# The coexistence window of a film whose melt reflects more than its solid

**The claim under comment.** A laser of intensity $I$ heats a thin film. Holding the film at its melting temperature $T_m$ takes a mean absorbed flux $q$. If the liquid reflectance $R_l$ exceeds the solid reflectance $R_s$, solid and liquid regions coexist for

$$\frac{q}{1-R_s}<I<\frac{q}{1-R_l},\qquad f=\frac{(1-R_s)I-q}{(R_l-R_s)I},$$

where $f$ is the fraction of the film area that is liquid.

## Comment 1, on "a laser heats a thin film": the premises

The film has thickness $h$ and lies on an oxide of thickness $d$ and thermal conductivity $\kappa$. The lower face of the oxide is held at $T_b<T_m$.

- $I$ is the incident power per unit film area, uniform over the part of the beam considered, called the plateau.
- $0<R_s<R_l<1$. Light that is not reflected is absorbed in the film.
- Each region is large enough to reflect like a uniform film of its phase. Solid–liquid interfaces stand upright through the full thickness and are at $T_m$.
- The film temperature is uniform through its depth. Heat leaves through the oxide alone, whose temperature profile is steady and linear.
- A wholly solid film has $T\le T_m$ and a wholly liquid film has $T\ge T_m$.
- $h$, $\kappa$, $R_s$ and $R_l$ do not depend on temperature, and $h$ is the same in both phases.

## Comment 2, on "takes a flux $q$": why one $q$ serves both phases

By Fourier's law the film at temperature $T$ loses the flux

$$Q(T)=\frac{\kappa\,(T-T_b)}{d},\qquad q\equiv Q(T_m)=\frac{\kappa\,(T_m-T_b)}{d}.$$

This loss depends on the film temperature and not on its phase. Solid and liquid at $T_m$ therefore lose the same flux $q$, although they absorb different fluxes, $(1-R_s)I$ and $(1-R_l)I$.

## Comment 3, on "coexist": why a uniform film will not do

Suppose that $I$ lies inside the window. Then

$$(1-R_l)I<q<(1-R_s)I .$$

A wholly solid film has $T\le T_m$. Since $Q$ increases with $T$, it loses at most $q$, but it absorbs more than $q$. It cannot be steady.

A wholly liquid film has $T\ge T_m$ and loses at least $q$, but it absorbs less than $q$. It cannot be steady either.

A steady film must therefore contain both phases. The reason is the order of the two absorbed fluxes: melting lowers the absorption below what the melt needs, and freezing raises it above what the solid can lose.

## Comment 4, on the formula for $f$: the average written out

Take a patch that holds many regions and has no net lateral heat flow through its rim, such as a whole number of periods of a regular stripe pattern cut at stripe centres. Let its area be $A$. The solid area $(1-f)A$ absorbs the power $(1-f)A(1-R_s)I$, and the liquid area $fA$ absorbs $fA(1-R_l)I$. Dividing the sum by $A$ gives the mean absorbed flux

$$(1-f)(1-R_s)I+f(1-R_l)I=(1-R_s)I-f(R_l-R_s)I .$$

With the film at $T_m$, a steady state requires this to equal $q$:

$$(1-R_s)I-f(R_l-R_s)I=q .$$

Since $(R_l-R_s)I>0$, division is allowed and gives the stated $f$.

The limits of the window follow from $0<f<1$:

- $f>0$ means $(1-R_s)I>q$, hence $I>I_1\equiv q/(1-R_s)$.
- $f<1$ means $(1-R_s)I-q<(R_l-R_s)I$, which is $(1-R_l)I<q$, hence $I<I_2\equiv q/(1-R_l)$.

Because $R_l>R_s$, we have $I_1<I_2$, and the window is not empty. Its ratio $I_2/I_1=(1-R_s)/(1-R_l)$ does not contain $q$.

Written with the two limits, the fraction is linear in $1/I$:

$$f=\frac{1/I_1-1/I}{1/I_1-1/I_2},\qquad \frac{df}{dI}=\frac{q}{(R_l-R_s)I^2}>0 .$$

Half the area is liquid at the harmonic mean $2I_1I_2/(I_1+I_2)$ of the limits.

## Comment 5, on "steady": the fraction returns after a disturbance

Let $\Lambda$ be the latent heat per unit volume. At $T_m$ the liquid part adds the enthalpy $\Lambda h f$ per unit film area. If $f$ varies in time, the energy balance of the patch is

$$\Lambda h\,\frac{df}{dt}=(1-R_s)I-q-(R_l-R_s)I\,f .$$

Call the steady fraction $f_*$. Subtracting the steady balance leaves

$$\frac{d(f-f_*)}{dt}=-\frac{f-f_*}{\tau},\qquad \tau=\frac{\Lambda h}{(R_l-R_s)I},$$

so that $f-f_*$ decays as $e^{-t/\tau}$. Too much liquid lowers the absorbed power and part of it freezes; too little liquid does the opposite.

The sign of $R_l-R_s$ decides this. For $R_l<R_s$ the balance still has a root $0<f_*<1$, now for $I_2<I<I_1$, but $\tau$ is negative and any deviation grows.

Under a scanned beam, a point of the film spends the time $t_d=\ell/v$ below a plateau of length $\ell$ moving at speed $v$. Once the film there is at $T_m$ and the oxide profile is steady, the steady formula applies after a further time much longer than $\tau$.

## Comment 6, on "the film is at $T_m$": the heat that flows sideways

Inserting $f$ into the local balances gives the surplus of the solid and the deficit of the liquid:

$$S=(1-R_s)I-q=f(R_l-R_s)I,\qquad D=q-(1-R_l)I=(1-f)(R_l-R_s)I .$$

They satisfy $(1-f)S=fD$. The solid regions pass their surplus to the liquid regions, which use all of it to cover their deficit, and no heat is left to move the interfaces.

This flow needs temperature differences. Take parallel stripes of period $p$, with solid width $a=(1-f)p$ and liquid width $fp$. Let $\theta=T-T_m$ in a solid stripe of conductivity $k_s$. With the loss kept at $q$,

$$k_s h\,\theta''+S=0,\quad \theta(0)=\theta(a)=0\;\Rightarrow\;\theta(x)=\frac{S\,x(a-x)}{2k_sh}.$$

The maximum lies at $x=a/2$. The same steps with $-D$ in place of $S$ give the liquid stripe of conductivity $k_l$. The solid is hotter than $T_m$ by at most $\theta_s$, and the liquid colder by at most $\theta_l$:

$$\theta_s=\frac{f(1-f)^2(R_l-R_s)I\,p^2}{8k_sh},\qquad \theta_l=\frac{f^2(1-f)(R_l-R_s)I\,p^2}{8k_lh}.$$

Let both be small compared with $T_m-T_b$. To first order, the mean loss then differs from $q$ by at most $q\,\theta_{\max}/(T_m-T_b)$, where $\theta_{\max}$ is the larger of the two. Since $f$ is linear in the loss, it shifts by at most

$$\delta f=\frac{q}{(R_l-R_s)I}\,\frac{\theta_{\max}}{T_m-T_b}.$$

Treating the film as isothermal at $T_m$ is thus a leading-order step, justified for the liquid fraction if $\delta f$ is small compared with both $f$ and $1-f$.

## Comment 7, with numbers: a scanned diode laser

A model silicon film of thickness 500 nm lies on 4000 nm of oxide on a silicon wafer. A diode laser of wavelength 808 nm supplies a plateau of 100000 W/cm², which is 0.005 cm long and moves at 5 cm/s.

The following parameters of the model are assumed:

| Assumed parameter | Value |
|---|---|
| $R_s$ | 0.35 |
| $R_l$ | 0.7 |
| $T_m$ | 1700 K |
| $T_b$ | 700 K |
| $\kappa$ | 2 W/(m K) |
| $k_s$ | 25 W/(m K) |
| $k_l$ | 50 W/(m K) |
| $\Lambda$ | 4 × 10⁹ J/m³ |
| $p$ | 4000 nm |

**Window.** The loss at $T_m$ is $q=$ 50000 W/cm². The limits are $I_1=$ 7.69 × 10⁴ W/cm² and $I_2=$ 1.67 × 10⁵ W/cm², and the plateau intensity lies between them.

**Uniform states.** Balancing $Q(T)$ against the absorbed flux would put a wholly solid film at 2000 K, above $T_m$, and a wholly liquid film at 1300 K, below $T_m$. Both contradict the premises on uniform films, as Comment 3 requires.

A wholly solid film is compared with a wholly liquid one by plotting the temperature at which each would balance its loss against $I$, for $R_s=$ 0.35, $R_l=$ 0.7, $T_b=$ 700 K, $\kappa=$ 2 W/(m K) and $d=$ 4000 nm. Below $I_1$ both lines lie under $T_m$, so only the solid film is consistent, and above $I_2$ both lie over it, so only the liquid film is. Between the limits the solid line is above $T_m$ and the liquid line below it, which leaves neither uniform state.

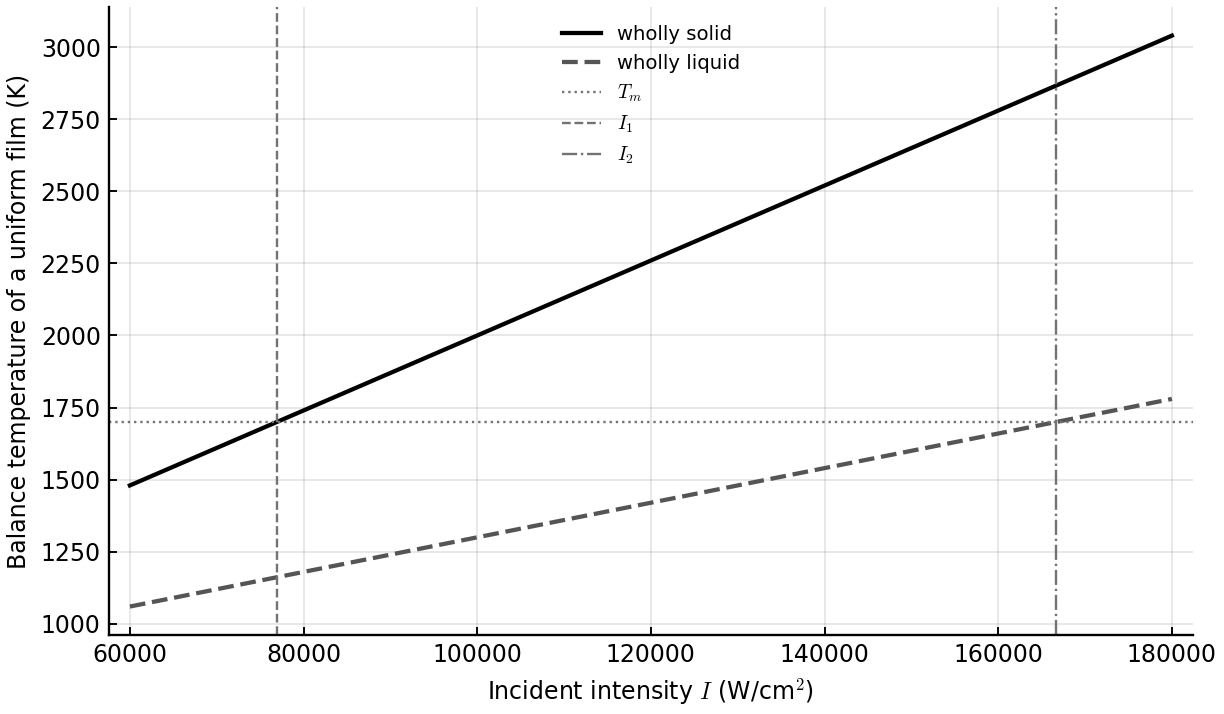

**Liquid fraction.** The formula gives

$f=$ **0.429**.

**Time.** The relaxation time is $\tau=$ 5.71 × 10⁻⁶ s and the dwell time is $t_d=$ 0.00100 s, more than a hundred times longer. The steady fraction is reached under the moving plateau if a time much longer than $\tau$ remains after the film has come to $T_m$ and the oxide profile has become steady.

**Temperature.** The stripes give $\theta_s=$ 7.84 K and $\theta_l=$ 2.94 K, both below one hundredth of $T_m-T_b$. The resulting shift of the liquid fraction is at most $\delta f=$ 0.011, below one thirtieth of both $f$ and $1-f$. Both stripe widths, 2290 nm of solid and 1710 nm of liquid, exceed the wavelength; that each stripe reflects like a uniform film remains a premise of the model.

With these parameters, the model film in its steady state under the plateau is a mixture of solid and liquid. The liquid covers 42.9 percent of its area, and this fraction returns after a disturbance.